\paragraph{The statement.} An electron of charge $-q$ ($q>0$) moves in a film with hard walls at $z=\pm t/2$. A uniform field of strength $F$ adds the potential energy $U=qFz$, which vanishes at mid-film. The envelope equation has a constant confinement mass $m_z$, and $z$ is a principal axis of the mass tensor, so the in-plane motion separates. For weak $F$ the ground level moves by
\begin{equation}
\Delta E=-\kappa\,\frac{m_z q^2F^2t^4}{\hbar^2},\qquad \kappa=\frac{15-\pi^2}{24\pi^4}.
\label{law}
\end{equation}
The comments below derive $\kappa$ and then reproduce it with two basis functions.

\paragraph{On ``weak''.} Put $x=z/t$ and measure energies in $\varepsilon=\hbar^2/(m_zt^2)$. The Hamiltonian becomes
\begin{equation}
h=h_0+fx,\qquad h_0=-\frac12\frac{d^2}{dx^2},\qquad f=\frac{qFt}{\varepsilon}=\frac{m_zqFt^3}{\hbar^2},
\label{ham}
\end{equation}
with wavefunctions that vanish at $x=\pm\frac12$. The single parameter $f$ sets the strength of the field, and (\ref{law}) reads $\Delta E/\varepsilon=-\kappa f^2$. At fixed field and mass $f$ grows as $t^3$, while $\varepsilon$ falls as $t^{-2}$; together they give the factor $t^4$.

\paragraph{On ``measured from the mid-film potential''.} The unperturbed ground state is $\phi_0=\sqrt2\cos\pi x$, with energy $e_0=\pi^2/2$. Its density is even, so $\langle\phi_0|x|\phi_0\rangle=0$ and no linear term appears. Measured instead from the potential at the wall $z=-t/2$, where $U=-qFt/2$, the same level lies at $\varepsilon e_0+qFt/2+\Delta E$. The linear term there comes from the choice of reference.

\paragraph{On the missing sum over states.} Second-order theory leads to an infinite sum over the odd levels. One differential equation replaces it. Write the state as $\phi_0+f\phi_1+\dots$ with $\phi_1$ orthogonal to $\phi_0$. At first order in $f$,
\begin{equation}
(h_0-e_0)\phi_1=-x\phi_0 .
\label{first}
\end{equation}
The solution that vanishes at both walls and is orthogonal to $\phi_0$ is
\begin{equation}
\phi_1=\frac{1}{\sqrt2\,\pi}\left[\left(x^2-\frac14\right)\sin\pi x+\frac{x}{\pi}\cos\pi x\right].
\label{phi1}
\end{equation}
The term $-\frac14\sin\pi x$ solves the homogeneous equation and is there to meet the wall condition.

\paragraph{On where $15-\pi^2$ comes from.} The second-order energy is $\langle\phi_0|x|\phi_1\rangle$. Over $-\frac12\le x\le\frac12$ the integrals needed are
\begin{equation}
\int\left(x^3-\frac x4\right)\sin2\pi x\,dx=-\frac{3}{4\pi^3},\qquad
\int x^2\cos^2\pi x\,dx=\frac1{24}-\frac1{4\pi^2}.
\end{equation}
Hence
\begin{equation}
\langle\phi_0|x|\phi_1\rangle=\frac1\pi\left[-\frac{3}{8\pi^3}+\frac1{24\pi}-\frac1{4\pi^3}\right]=\frac{\pi^2-15}{24\pi^4}=-\kappa .
\label{kappa}
\end{equation}

\paragraph{On the factor of one half.} The field energy $f\langle x\rangle$ in the state $\phi_0+f\phi_1$ is $-2\kappa f^2$ to second order, twice the shift. The other part is the cost of deforming the state. Projecting (\ref{first}) on $\phi_1$ gives
\begin{equation}
\langle\phi_1|h_0-e_0|\phi_1\rangle=\kappa ,
\label{cost}
\end{equation}
so the confinement energy rises by $+\kappa f^2$, and the sum is $-\kappa f^2$.

\paragraph{On the smallest model with the same coefficient.} Keep two functions, $\phi_0$ and $u=\phi_1/\sqrt\nu$, where $\nu=\langle\phi_1|\phi_1\rangle$. The square of the bracket in (\ref{phi1}) integrates to
\begin{equation}
\left(\frac1{60}-\frac3{4\pi^4}\right)-\frac3{4\pi^4}+\left(\frac1{24\pi^2}-\frac1{4\pi^4}\right),
\end{equation}
the middle term being the cross term. Multiplication by $1/(2\pi^2)$ gives
\begin{equation}
\nu=\frac{2\pi^4+5\pi^2-210}{240\pi^6}.
\end{equation}
By (\ref{kappa}) the coupling is $-f\kappa/\sqrt\nu$, and by (\ref{cost}) the two functions are separated by $\kappa/\nu$. Since $u$ is odd, $\langle u|x|u\rangle=0$. The model is therefore
\begin{equation}
h_{\rm two}=\left(\begin{array}{cc} e_0 & -f\kappa/\sqrt\nu\\ -f\kappa/\sqrt\nu & e_0+\kappa/\nu\end{array}\right),
\end{equation}
and its lower eigenvalue, less $e_0$, is
\begin{equation}
\delta(f)=\frac{\kappa}{2\nu}\left(1-\sqrt{1+4\nu f^2}\right)=-\kappa f^2+\kappa\nu f^4-\dots
\label{two}
\end{equation}
Its quadratic coefficient is that of (\ref{law}), with no remainder. The series in (\ref{two}) converges for $4\nu f^2<1$, which gives ``weak'' a definite meaning within the model.

\paragraph{On why the first two sine levels do not suffice.} Take any odd, normalised $u$ that meets the wall conditions. Equation (\ref{first}) and the Cauchy--Schwarz inequality for the non-negative operator $h_0-e_0$ give
\begin{equation}
\frac{|\langle\phi_0|x|u\rangle|^2}{\langle u|h_0-e_0|u\rangle}
=\frac{|\langle\phi_1|h_0-e_0|u\rangle|^2}{\langle u|h_0-e_0|u\rangle}\le\kappa .
\end{equation}
On odd functions the operator is positive, so equality requires $u\propto\phi_1$. The second sine level has coupling of magnitude $16f/(9\pi^2)$ and separation $3\pi^2/2$. It yields the coefficient $512/(243\pi^6)$, which is 99.87 per cent of $\kappa$. The higher odd levels supply the rest:
\begin{equation}
\kappa=\frac{512}{\pi^6}\sum_{k=1}^{\infty}\frac{k^2}{(4k^2-1)^5}.
\end{equation}

\paragraph{On ``fourfold''.} Consider a model semiconductor film with four equivalent valleys that share one confinement mass, assumed to be 0.19 free-electron masses. Without coupling between valleys, each obeys (\ref{ham}) with the same $f$. All four levels shift equally and the field does not split them.

\paragraph{On the numbers.} Let the model film be 6 nm thick, with a field of 0.2 MV/cm inside it. Then $\varepsilon$ is 11.1 meV, $f$ is 10.8 and $4\nu f^2$ is 0.0687, inside the convergence range. The limit $4\nu f^2=1$ corresponds to 0.763 MV/cm. The lowering of the ground level comes out as follows.

\begin{center}
\begin{tabular}{lc}
Description & Lowering (meV)\\ \hline
Quadratic law (\ref{law}) & 2.837\\
Two functions $\phi_0,u$, equation (\ref{two}) & 2.790\\
Two lowest sine levels, diagonalised & 2.786\\
Forty sine levels, diagonalised & 2.811
\end{tabular}
\end{center}

At this field the quadratic law exceeds the forty-level value by 0.93 per cent. For comparison, the reference term $qFt/2$ is 60 meV, so a level quoted from the low-potential wall rises with the field here, although the Stark shift is downward.

The comparison of the quadratic law (\ref{law}) with the two-function model (\ref{two}) and the diagonalised sine levels is carried over to other thicknesses in the figure, with the field held at 0.2 MV/cm and the mass at 0.19 free-electron masses; twenty sine levels are used for the diagonalisation. In thicker films the quadratic law increasingly overstates the lowering, while the two-function model understates it. The vertical line marks $4\nu f^2=1$, reached at 9.37 nm.

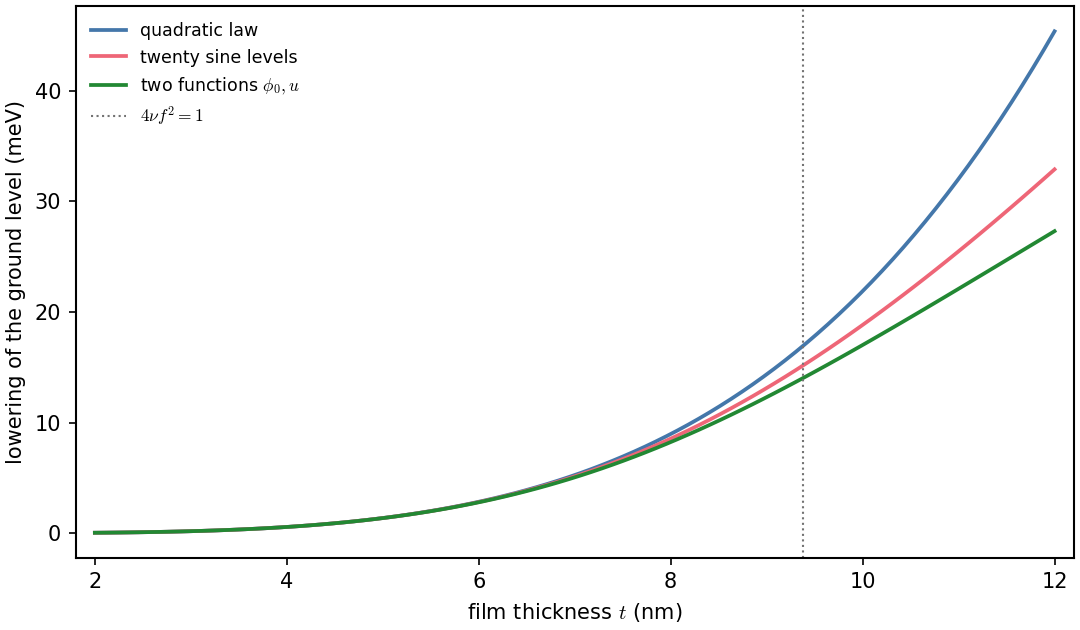

\paragraph{On what the two-function model leaves open.} By the Rayleigh--Ritz principle its lower eigenvalue lies on or above the true ground level of (\ref{ham}) at every $f$. Reflection $x\to-x$ makes both levels even in $f$, and their $f^2$ terms agree. The true coefficient of $f^4$ is therefore at most $\kappa\nu$. The model fixes the quadratic shift and bounds the next correction from above.